# Linear dynamic range between thermal noise and Duffing onset

One vibration mode has coordinate $x$, modal mass $m$, angular frequency $\omega_0=2\pi f_0$, quality factor $Q$ and a hardening cubic stiffness $k_3>0$. Its equation of motion under a harmonic drive is

$$m\ddot x+\frac{m\omega_0}{Q}\dot x+m\omega_0^2x+k_3x^3=F\cos\omega t .$$

The linear dynamic range $D$ is the ratio of two mean squares: that of a sinusoid with the amplitude $a_c$ at Duffing onset, and that of the thermal motion of the undriven mode in a bandwidth $B$ centred on $f_0$. The result is

$$D=\frac{a_c^2/2}{S_x(f_0)B}=\frac{m^2\omega_0^5}{3\sqrt3\,k_3Q^2k_BTB}.$$

The premises are $Q\gg1$, $B\ll f_0/Q$, classical thermal motion at temperature $T$, and no noise source besides the damping. The comments below derive each part of this line.

## 1. At "$k_3$": the convention

The restoring force contains $-k_3x^3$, so the potential energy is $\tfrac12m\omega_0^2x^2+\tfrac14k_3x^4$. If the cubic term is instead written as $m\alpha x^3$, then $k_3=m\alpha$, and one power of $m$ cancels from $D$.

## 2. At "$a_c$": from the equation of motion to an amplitude equation

Insert $x=a\cos\theta$ with $\theta=\omega t-\varphi$. The cube splits as

$$\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta .$$

The drive is $F\cos(\theta+\varphi)=F\cos\varphi\cos\theta-F\sin\varphi\sin\theta$. Matching the coefficients of $\cos\theta$ and $\sin\theta$ gives

$$m(\omega_0^2-\omega^2)a+\tfrac34k_3a^3=F\cos\varphi,\qquad \frac{m\omega_0\omega}{Q}a=F\sin\varphi .$$

Squaring and adding removes the phase:

$$a^2\left[\left(m(\omega_0^2-\omega^2)+\tfrac34k_3a^2\right)^2+\left(\frac{m\omega_0\omega}{Q}\right)^2\right]=F^2 .$$

Now measure detuning in half linewidths and squared amplitude in the matching unit:

$$\delta=\frac{2Q(\omega-\omega_0)}{\omega_0},\qquad y=\frac{3k_3Q}{4m\omega_0^2}a^2,\qquad p=\frac{3k_3Q^3}{4m^3\omega_0^6}F^2 .$$

At fixed $\delta$, one has $\omega^2-\omega_0^2=(\omega_0^2\delta/Q)\,[1+\delta/(4Q)]$. To leading order in $1/Q$ the bracket is 1, and $\omega$ in the damping term becomes $\omega_0$. The amplitude equation reduces to

$$y\left[(\delta-y)^2+1\right]=p .$$

## 3. At "$a_c$": why the third harmonic may be dropped

The term $\tfrac14k_3a^3\cos3\theta$ drives a component $a_3\cos3\theta$. Near $\omega=\omega_0$, its balance to leading order is $m(\omega_0^2-9\omega_0^2)a_3+\tfrac14k_3a^3=0$, so

$$\frac{a_3}{a}=\frac{k_3a^2}{32m\omega_0^2}=\frac{y}{24Q}.$$

Through $3\cos^2\theta\cos3\theta$, whose $\cos\theta$ coefficient is $\tfrac34$, this component changes the term $\tfrac34k_3a^3$ by the same relative amount $a_3/a$. At fixed $y$ this correction is of order $1/Q$, the order already dropped in comment 2.

## 4. At "onset": the lowest drive with a fold

Onset means the drive above which some frequency admits more than one steady amplitude. Solving a cubic for $y$ can be avoided by using $s=\delta-y$ as the parameter along the response curve at fixed $p$:

$$y=\frac{p}{1+s^2},\qquad \delta=s+\frac{p}{1+s^2},\qquad \frac{d\delta}{ds}=1-\frac{2ps}{(1+s^2)^2}.$$

If $\delta$ increases with $s$ everywhere, each detuning has one $s$ and hence one amplitude. If $d\delta/ds<0$ on some interval, the curve folds back, because $\delta\to\pm\infty$ as $s\to\pm\infty$. Some detuning then belongs to three values of $s$, and these give three amplitudes because $y=\delta-s$.

A negative slope requires $s>0$ and

$$p>g(s)=\frac{(1+s^2)^2}{2s}.$$

The threshold is therefore the minimum of $g$. From

$$\frac{d\ln g}{ds}=\frac{4s}{1+s^2}-\frac1s=0$$

follows $s^2=\tfrac13$. This is a minimum, since $g\to\infty$ at both ends of $s>0$ and there is a single stationary point. The critical values are

$$p_c=\frac{8}{3\sqrt3},\qquad y_c=\frac{2}{\sqrt3},\qquad \delta_c=\sqrt3 .$$

Returning to the displacement,

$$a_c^2=\frac{4m\omega_0^2}{3k_3Q}\,y_c=\frac{8m\omega_0^2}{3\sqrt3\,k_3Q}.$$

## 5. At "$a_c$": the critical point is not the peak

The amplitude $a_c$ belongs to the point where the critical response curve first has a vertical tangent. The largest amplitude on the same curve occurs at $s=0$, where $y=p_c=\tfrac43y_c$. Hence

$$a_{\rm peak}^2=\tfrac43a_c^2 .$$

A dynamic range defined with the peak of the critical curve is larger than $D$ by the factor $\tfrac43$. The definition used here takes $a_c$.

## 6. At "thermal noise": the strength of the force

Let $S_F$ be the one-sided spectral density of a white thermal force, in $\mathrm{N^2/Hz}$. One-sided means that a mean square is the integral of the density over positive $f$. With the drive off and the cubic force omitted, the displacement density is

$$S_x(f)=\frac{S_F}{m^2\left[(\omega_0^2-\omega^2)^2+(\omega_0\omega/Q)^2\right]},\qquad \omega=2\pi f .$$

Its integral with $\omega=\omega_0z$ is

$$\langle x^2\rangle=\frac{S_F}{2\pi m^2\omega_0^3}J,\qquad J=\int_0^\infty\frac{dz}{(1-z^2)^2+z^2/Q^2}.$$

The substitution $z\to1/z$ turns the numerator 1 into $z^2$ and leaves the denominator unchanged. Averaging the two forms, then dividing numerator and denominator by $z^2$, gives

$$J=\frac12\int_0^\infty\frac{(1+z^{-2})\,dz}{(z-1/z)^2+1/Q^2}=\frac12\int_{-\infty}^{\infty}\frac{dv}{v^2+1/Q^2}=\frac{\pi Q}{2},$$

where $v=z-1/z$. Equipartition for the linear mode requires $\tfrac12m\omega_0^2\langle x^2\rangle=\tfrac12k_BT$. Thus

$$\frac{S_FQ}{4m^2\omega_0^3}=\frac{k_BT}{m\omega_0^2}\quad\Longrightarrow\quad S_F=\frac{4m\omega_0k_BT}{Q}.$$

In a two-sided convention the density is half as large, but a real filter then passes the bands at both $+f_0$ and $-f_0$. The mean square in the filter is unchanged.

## 7. At "$B$": the noise inside the filter

At resonance the denominator of $S_x$ is $m^2\omega_0^4/Q^2$, so

$$S_x(f_0)=\frac{4k_BTQ}{m\omega_0^3}.$$

Near resonance, at offset $\nu=f-f_0$, the density is $S_x(f_0)/[1+(2Q\nu/f_0)^2]$ to leading order in $1/Q$. Integrating from $-B/2$ to $B/2$ gives

$$x_n^2=S_x(f_0)B\,\frac{\arctan\beta}{\beta},\qquad \beta=\frac{QB}{f_0}.$$

For $\beta\ll1$ the last factor tends to 1, which leaves $x_n^2=S_x(f_0)B$. Here $B$ is in hertz. A bandwidth $\Delta\omega$ in radians per second must first be converted by $B=\Delta\omega/2\pi$.

## 8. At "undriven": which noise is compared

At the critical detuning $\delta_c=\sqrt3$ the amplitude equation takes the form

$$p-p_c=(y-y_c)^3 .$$

Its slope $dp/dy$ vanishes at $y_c$, so the linear response $dy/dp$ to a small change of drive diverges there. A linear noise calculation around that operating point therefore does not give the noise floor of comment 7. $D$ compares two separate states: the amplitude at the upper limit, and the noise with the drive off.

## 9. At "$D$": assembling the factors

The sinusoid has mean square

$$\frac{a_c^2}{2}=\frac{4m\omega_0^2}{3\sqrt3\,k_3Q}.$$

Division by $S_x(f_0)B=4k_BTQB/(m\omega_0^3)$ cancels the factor 4:

$$D=\frac{4m\omega_0^2}{3\sqrt3\,k_3Q}\cdot\frac{m\omega_0^3}{4k_BTQB}=\frac{m^2\omega_0^5}{3\sqrt3\,k_3Q^2k_BTB}.$$

Using $a_c^2$ in place of $a_c^2/2$ would double the ratio. In decibels the dynamic range is $10\log_{10}D$, since $D$ is a ratio of powers.

## 10. At "$Q^2$": why a higher $Q$ narrows the range

One factor $1/Q$ comes from the signal: a narrower resonance is folded by a smaller frequency shift, so $a_c^2\propto1/Q$. The other comes from the noise: the thermal energy is fixed, but its density at the centre of the line grows as $Q$. With $m$, $\omega_0$, $k_3$, $T$ and $B$ held fixed, doubling $Q$ divides $D$ by 4, provided $B\ll f_0/Q$ still holds.

If the filter instead passes the whole resonance, the noise is $k_BT/(m\omega_0^2)$ and the ratio becomes

$$D_{\rm tot}=\frac{4m^2\omega_0^4}{3\sqrt3\,k_3Qk_BT}.$$

The noise no longer depends on $Q$, and one factor $1/Q$ remains.

The same conclusion holds for forces. The critical drive follows from $p_c$:

$$F_c^2=\frac{32m^3\omega_0^6}{9\sqrt3\,k_3Q^3},\qquad \frac{F_c^2/2}{S_FB}=\frac43D .$$

A higher $Q$ lowers the force noise power as $1/Q$, but lowers the largest usable force power as $1/Q^3$. The factor $\tfrac43$ is that of comment 5, because the peak of the critical curve, at $s=0$, has $a_{\rm peak}=QF_c/(m\omega_0^2)$, and the same factor $Q/(m\omega_0^2)$ converts the thermal force to displacement at $f_0$.

## 11. At "$m$" and "$k_3$": values for a clamped beam

Consider a beam of length $L$, width $b$ and thickness $d$, clamped at both ends, without built-in tension, vibrating along its thickness. Let its density be $\rho$ and its Young's modulus $E$. The model restricts the deflection to

$$w(\xi,t)=x(t)\sin^2(\pi\xi/L),$$

which has zero displacement and slope at both clamps. The coordinate $x$ is the midpoint displacement. The kinetic energy $\tfrac12\rho bd\int_0^L\dot w^2d\xi$ gives

$$m=\tfrac38\rho bdL .$$

The bending energy $\tfrac12E(bd^3/12)\int_0^L(w'')^2d\xi$, with $\int_0^L(w'')^2d\xi=2\pi^4x^2/L^3$, gives

$$m\omega_0^2=\frac{\pi^4Ebd^3}{6L^3}.$$

Deflection lengthens the midline by $\tfrac12\int_0^L(w')^2d\xi$ to leading order in the slope. With axial inertia neglected, the tension is uniform and the stretching energy is

$$\frac{Ebd}{8L}\left(\int_0^L(w')^2d\xi\right)^2=\frac{Ebd}{8L}\left(\frac{\pi^2x^2}{2L}\right)^2=\frac{\pi^4Ebd}{32L^3}x^4 .$$

Equating this to $\tfrac14k_3x^4$ yields

$$k_3=\frac{\pi^4Ebd}{8L^3},\qquad \frac{k_3}{m\omega_0^2}=\frac{3}{4d^2},\qquad a_c^2=\frac{32d^2}{9\sqrt3\,Q}.$$

In this model the onset amplitude depends on thickness and $Q$ alone; modulus and length cancel.

For a cubic crystal with the beam along a cube axis and stress-free sides, the transverse strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Inserting it in the axial stress gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

## 12. Numerical illustration: a silicon nanobeam

The temperature is 300 K and the bandwidth 1 Hz. The beam lies along a cube axis and measures $L=$ 5 µm, $b=$ 200 nm and $d=$ 100 nm. The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). Their temperature is not stated, and the model applies them at 300 K. The density 2300 kg/m³ and the quality factor 10000 are assumed, so the results are those of the model beam.

| Quantity | Value |
|---|---|
| Young's modulus $E$ | 130 GPa |
| Modal mass $m$ | 8.62 × 10⁻¹⁷ kg |
| Frequency $f_0$ | 31.5 MHz |
| Cubic stiffness $k_3$ | 2.53 × 10¹⁴ N/m³ |
| Onset amplitude $a_c$ | 1.43 nm |
| Thermal rms displacement in $B$ | 0.498 pm |

The premises can be checked with these values. The filter parameter is $\beta=$ 3.18 × 10⁻⁴, and $\hbar\omega_0/(k_BT)=$ 5.04 × 10⁻⁶; both are far below 1. Setting $a^2=2\langle x^2\rangle$ in the definition of $y$ gives a thermal frequency shift of $y_c/D_{\rm tot}=$ 0.00138 half linewidths, which supports the linear noise calculation.

The quality factor $Q$ is varied in the plot of the ratio $a_c^2/(2x_n^2)$, with $x_n^2$ from comment 7, for the same beam and temperature but a wider filter, held at $B=$ 10 kHz. The ratio follows $D\propto1/Q^2$ at low $Q$ and passes over to $D_{\rm tot}\propto1/Q$ at high $Q$, where the filter takes in the whole resonance. The two limiting lines cross at $Q=$ 4950.

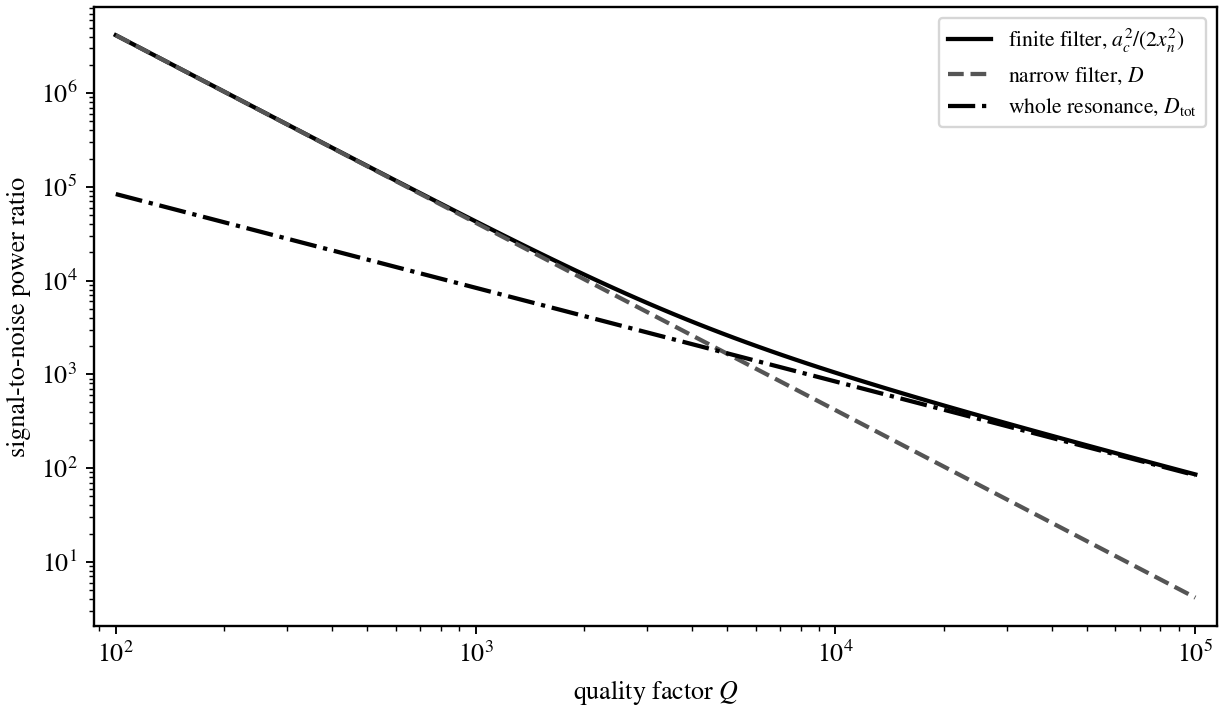

The dynamic range is

$D=$ 4.14 × 10⁶, or 66.2 dB.

Doubling $Q$ alone lowers it to 60.2 dB.